# Spreading of an unneutralised O₂⁺ assist beam

A failed neutraliser leaves a round beam of ions (charge $q$, mass $m$, energy $E=mv^2/2$, current $I$) with no compensating electrons. Premises: the beam starts parallel with radius $r_0$ and uniform density, has no thermal spread, and travels in field-free space. It is slender and nonrelativistic, and $v$ is held constant along $z$, which requires $\kappa\ll1$ and $2\kappa\ln(r/r_0)\ll1$, with $\kappa$ defined below.

## 1. Find the groups

**Predict:** how does the outward force on an edge ion vary with $r$?

Gauss's law gives the edge field $I/(2\pi\epsilon_0 v r)$. With $dz=v\,dt$,

$$\frac{d^2r}{dz^2}=\frac{\kappa}{r},\qquad \kappa=\frac{qI}{2\pi\epsilon_0 mv^3}=\frac{qI\sqrt m}{4\sqrt2\,\pi\epsilon_0E^{3/2}}.$$

Inside the beam the force is proportional to radius, so the density stays uniform. The axis-to-edge potential drop is $\Delta\phi=I/(4\pi\epsilon_0v)$, hence $\kappa=q\Delta\phi/E$ is dimensionless.

Dimensional analysis allows $r/r_0=f(z/r_0,\kappa)$. Setting $u=r/r_0$ and $\zeta=\sqrt{2\kappa}\,z/r_0$ merges the two groups: $u''=u^{-1}/2$. Multiplying by twice $u'$ and integrating from $u=1$, $u'=0$ gives $u'^2=\ln u$, so

$$\zeta=\int_1^{u}\frac{dw}{\sqrt{\ln w}}=2\int_0^{\sqrt{\ln u}}e^{t^2}dt.$$

## 2. Take the limits

**Predict:** is early growth linear or quadratic in $z$?

**Small $\zeta$.** Insert $u=1+a\zeta^2+b\zeta^4$ into $u''=u^{-1}/2$. Matching powers gives $a=1/4$, $b=-a^2/6$:

$$r= r_0+\frac{\kappa z^2}{2r_0}-\frac{1}{6r_0}\left(\frac{\kappa z^2}{2r_0}\right)^2+\dots$$

**Large $\zeta$.** With $\lambda=\ln u$, integration by parts gives $\zeta=(u/\sqrt\lambda)(1+\lambda^{-1}/2+\dots)$. Its logarithm gives $\lambda=\ln\zeta+(\ln\ln\zeta)/2+\dots$, so

$$r= r_0\,\zeta\sqrt{\ln\zeta}\left[1+\frac{\ln\ln\zeta-2}{4\ln\zeta}+\dots\right].$$

## 3. Locate the crossovers

Define the crossover by $\zeta^2/4=1$, where the first growth term equals $r_0$.

Take singly charged O₂⁺ with $m=$ 31.998 amu, $E=$ 500 eV, $I=$ 0.02 mA, $r_0=$ 10 mm and $z=$ 200 mm. Then $\kappa=$ 0.00655 and $\zeta=$ 2.29: beyond the crossover.

Each row varies one parameter and holds the others; $q$ is treated as continuous.

| Parameter | $\zeta$ varies as | Small-$\zeta$ side | Crossover |
|---|---|---|---|
| $z$ | $z$ | small | 175 mm |
| $r_0$ | $r_0^{-1}$ | large | 11.4 mm |
| $I$ | $I^{1/2}$ | small | 0.0153 mA |
| $q$ | $q^{1/2}$ | small | 0.764 $e$ |
| $E$ | $E^{-3/4}$ | large | 598 eV |
| $m$ | $m^{1/4}$ | small | 18.7 amu |

Solving the integral gives $r/r_0=$ 2.12, a final radius of 21.2 mm. The premise check is $2\kappa\ln u=$ 0.00985.

## 4. One last prediction

**Predict:** at fixed $z$ and $\kappa$, does a narrower starting beam always land narrower?

No. Since $\zeta\propto1/r_0$,

$$\frac{dr}{dr_0}=u-\zeta u'=u-\zeta\sqrt{\ln u}.$$

The derivative of this expression with respect to $\zeta$ is $-\zeta u''=-\zeta u^{-1}/2<0$, so it has one zero, at $\zeta=$ 2.54, $u=$ 2.35. It is positive for larger $r_0$ and negative for smaller $r_0$: the landing radius has a minimum. Here the best starting radius is 9.00 mm, and the beam lands with radius 21.1 mm. Below that starting radius, stronger repulsion outweighs the narrower start.

How much does the choice of starting radius matter for the landing radius? The plot shows $r$ against $r_0$ for the O₂⁺ beam, with $E=$ 500 eV, $I=$ 0.02 mA and $z=$ 200 mm held fixed. The curve is flat around the minimum at 9.00 mm and rises on both sides, more steeply towards narrow starting beams.

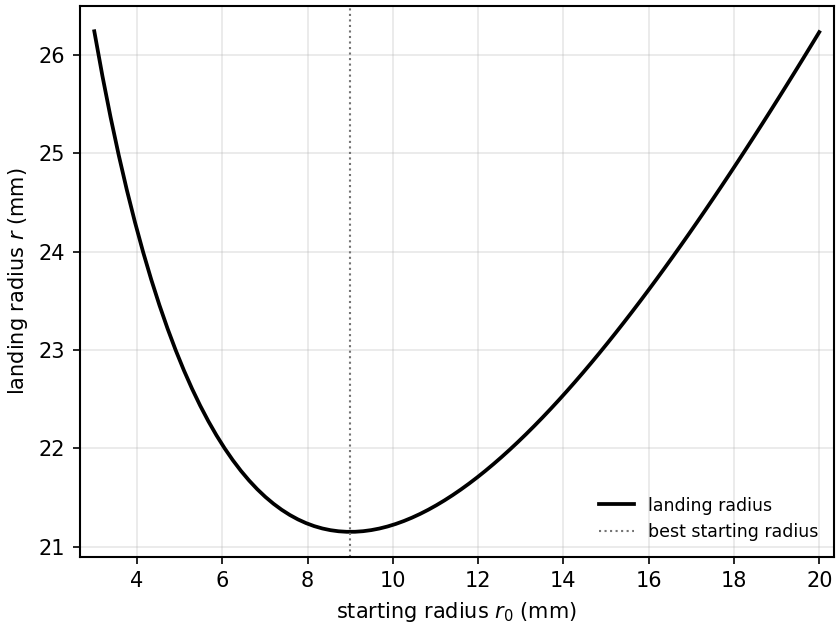

